# Thermal resistance per finger of a multifinger transistor

## Problem

A silicon lateral power transistor array is modelled as a rectangular die with parallel, equally loaded fingers on its top face. Each finger heats one strip, of length $l$ across the finger and width $W$ along it. The strips repeat at pitch $p$.

| Quantity | Symbol | Value |
|---|---|---|
| Strip length, across the finger | $l$ | 2 µm |
| Finger width, along the finger | $W$ | 500 µm |
| Pitch | $p$ | 40 µm |
| Die thickness | $t$ | 100 µm |
| Number of fingers | $N$ | 20 |
| Total power | $P_\text{tot}$ | 10 W |
| Base temperature | $T_0$ | 350 K |
| Thermal conductivity of Si | $k$ | 130 W/(m K) |

The conductivity is a compiled value (Ioffe Institute, temperature not stated).

**Premises.** Conduction is steady, and $k$ is uniform and isotropic. Each strip is isothermal, and the base is held at $T_0$. The rest of the top face and all side faces are adiabatic. The die measures $Np$ by $W$, so the fingers run from edge to edge and each sits in the middle of its own cell of width $p$.

**Find**

1. the thermal resistance $R$ per finger, defined as the strip's temperature rise above the base divided by the power of one finger;
2. the strip temperature;
3. the temperature rise after the pitch is halved and the number of fingers doubled, with $l$, the die and the total power unchanged.

## Solution

### Step 1: reduce the problem to one cell

All cells are alike, so no heat crosses the planes between them. Nothing varies along the finger. What remains is a two-dimensional problem in $|x|\le p/2$, with $x=0$ at the strip's centre and $y$ measured downward from the top face.

### Step 2: map the cell

Define $\xi$ and $\eta$ by

$$\sin(\xi+i\eta)=\frac{1}{s}\sin\frac{\pi(x+iy)}{p},\qquad s=\sin\frac{\pi l}{2p},$$

with $|\xi|\le\pi/2$ and $\eta\ge0$. Both functions are harmonic inside the cell. On its boundaries:

- On the strip, the right side is real and lies between $-1$ and $1$. Hence $\eta=0$, and the strip is an isotherm.
- On the top face beside the strip, the right side is real with magnitude above 1. Hence $\xi=\pm\pi/2$.
- On the cell walls $x=\pm p/2$, the right side is $\pm\cosh(\pi y/p)/s$. Again $\xi=\pm\pi/2$.

Lines of constant $\xi$ are heat-flow lines, so the last two boundaries are adiabatic, as required. If the cold boundary is an isotherm of $\eta$, the temperature is therefore $T=T_s-C\eta$, where $T_s$ is the strip temperature and $C$ a constant.

### Step 3: fix the constant by the heat flow

The Cauchy–Riemann relation $\partial\eta/\partial y=\partial\xi/\partial x$ gives the power $P$ entering through one strip:

$$P=kWC\int_{-l/2}^{l/2}\frac{\partial\xi}{\partial x}\,dx=\pi kWC .$$

The resistance from the strip to any isotherm $\eta$ is thus $\eta/(\pi kW)$.

### Step 4: go deep into the substrate

For $y\gg p$ the magnitudes of the two sines tend to $e^{\eta}/2$ and $e^{\pi y/p}/2$, so

$$\eta\to\frac{\pi y}{p}+\ln\frac1s .$$

This no longer depends on $x$: deep planes are isotherms. Setting $y=t$ for $t\gg p$ gives

$$\boxed{R=\frac{t}{kpW}+\frac{1}{\pi kW}\ln\frac{1}{\sin(\pi l/2p)}}$$

The first term is uniform downward flow through the cell. The second is the spreading resistance.

### Step 5: bound the error from finite thickness

Write $Y=\pi t/p$ and $X=\pi x/p$. Separating real and imaginary parts of the map on the plane $y=t$ gives

$$\frac{\sin^2X\cosh^2Y}{s^2\cosh^2\eta}+\frac{\cos^2X\sinh^2Y}{s^2\sinh^2\eta}=1 .$$

The left side falls as $\eta$ grows. Now try two values, defined by $\sinh\eta_1=\sinh Y/s$ and $\cosh\eta_2=\cosh Y/s$. Because $s\le1$, the left side is at least 1 for $\eta_1$ and at most 1 for $\eta_2$. Hence $\eta_1\le\eta\le\eta_2$ everywhere on the plane. Both bounds grow with depth, so the base plane lies between these two isotherms.

By Rayleigh's monotonicity law for steady linear conduction, moving the cold isothermal boundary farther from the strip cannot lower the resistance. The resistance with an isothermal base therefore lies between $\eta_1/(\pi kW)$ and $\eta_2/(\pi kW)$.

The boxed value lies in the same interval, since

$$\sinh\!\left(Y+\ln\tfrac1s\right)\ge\frac{\sinh Y}{s},\qquad \cosh\!\left(Y+\ln\tfrac1s\right)\le\frac{\cosh Y}{s}.$$

Its error is at most the interval's width, which for the given die is 1.5 × 10⁻⁶ K/W.

### Step 6: resistance per finger

The sine is $s=$ 0.0785, and $\ln(1/s)=$ 2.55.

Uniform flow:

$t/(kpW)$ = (100 µm) / [(130 W/(m K)) × (40 µm) × (500 µm)] = 38.5 K/W

Spreading:

$\ln(1/s)/(\pi kW)$ = 2.55 / [π × (130 W/(m K)) × (500 µm)] = 12.5 K/W

The sum is **$R$ = 50.9 K/W per finger**. Spreading supplies 24.5 % of it.

### Step 7: strip temperature

Each finger dissipates $P=P_\text{tot}/N$ = (10 W)/20 = 0.500 W. The rise is

$PR$ = (0.500 W) × (50.9 K/W) = 25.5 K,

so the strips are at **$T_s$ = 375.5 K**.

### Step 8: half the pitch, twice the fingers

Multiplying $R$ by $P_\text{tot}/N$ gives the rise for arrays of this model on this die with $p\ll t$:

$$\Delta T=\frac{P_\text{tot}\,t}{k(Np)W}+\frac{P_\text{tot}}{N\pi kW}\ln\frac{1}{\sin(\pi l/2p)} .$$

The product $Np$ is fixed by the die, so the first term stays the same. The second changes through both $N$ and $p$.

| | Original | Half pitch |
|---|---|---|
| Pitch | 40 µm | 20 µm |
| Power per finger | 0.500 W | 0.250 W |
| $R$ per finger | 50.9 K/W | 86.0 K/W |
| Rise from uniform flow | 19.2 K | 19.2 K |
| Rise from spreading | 6.23 K | 2.27 K |
| Total rise | 25.5 K | **21.5 K** |

The resistance per finger goes up, yet the array runs cooler: each finger carries half the power, and the spreading part of the rise shrinks.

The temperature rise $\Delta T$ is plotted against the pitch, with $Np$ = 800 µm, $W$ = 500 µm, $t$ = 100 µm, $l$ = 2 µm, $k$ = 130 W/(m K) and $P_\text{tot}$ = 10 W held fixed. As the pitch shrinks, the total falls towards the constant uniform-flow part, and the gap between them is the spreading part. The gap closes at $p=l$, where the strips cover the whole top face.

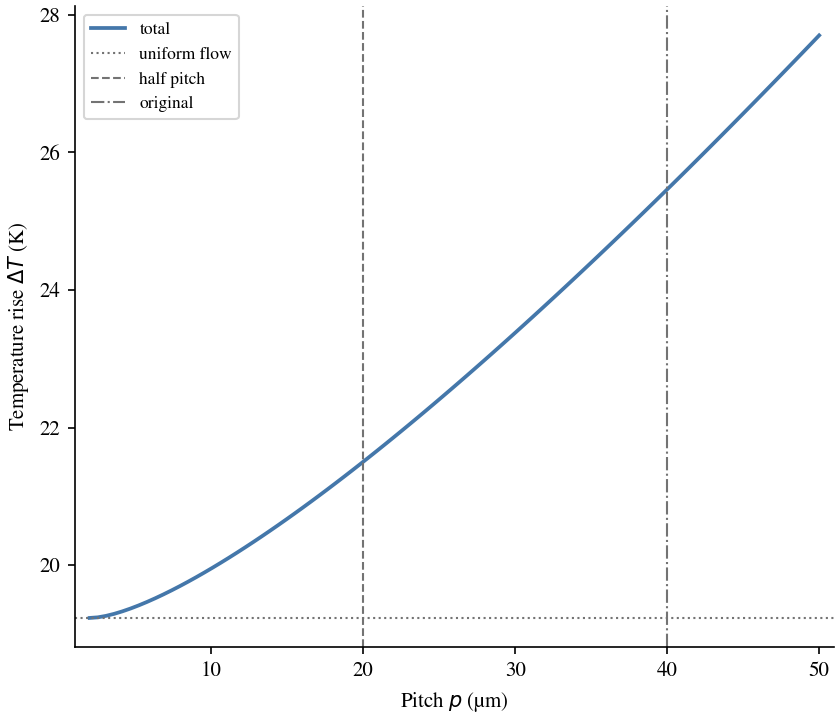

## Check by superposition

The spreading term also follows from adding up line sources. A line source of power $P$ at $x'$ in every cell has the surface flux

$$\frac{P}{pW}\left[1+2\sum_{n\ge1}\cos\frac{2\pi n(x-x')}{p}\right].$$

In a deep substrate harmonic $n$ decays as $e^{-2\pi ny/p}$. Dividing its flux amplitude by $2\pi nk/p$ gives its surface temperature. The harmonics together contribute

$$\frac{P}{\pi kW}\sum_{n\ge1}\frac1n\cos\frac{2\pi n(x-x')}{p}=-\frac{P}{\pi kW}\ln\left|2\sin\frac{\pi(x-x')}{p}\right| .$$

By Step 3, the strip releases the fraction $d\xi/\pi$ of its power in each interval $d\xi$, where $\sin(\pi x'/p)=s\sin\xi$. At the strip's centre, $x=0$, the spreading resistance is then

$$-\frac{1}{\pi kW}\,\frac{2}{\pi}\int_0^{\pi/2}\ln(2s\sin\xi)\,d\xi=\frac{1}{\pi kW}\ln\frac1s ,$$

because $\int_0^{\pi/2}\ln(\sin\xi)\,d\xi=-(\pi/2)\ln2$. This reproduces the second term of the boxed formula.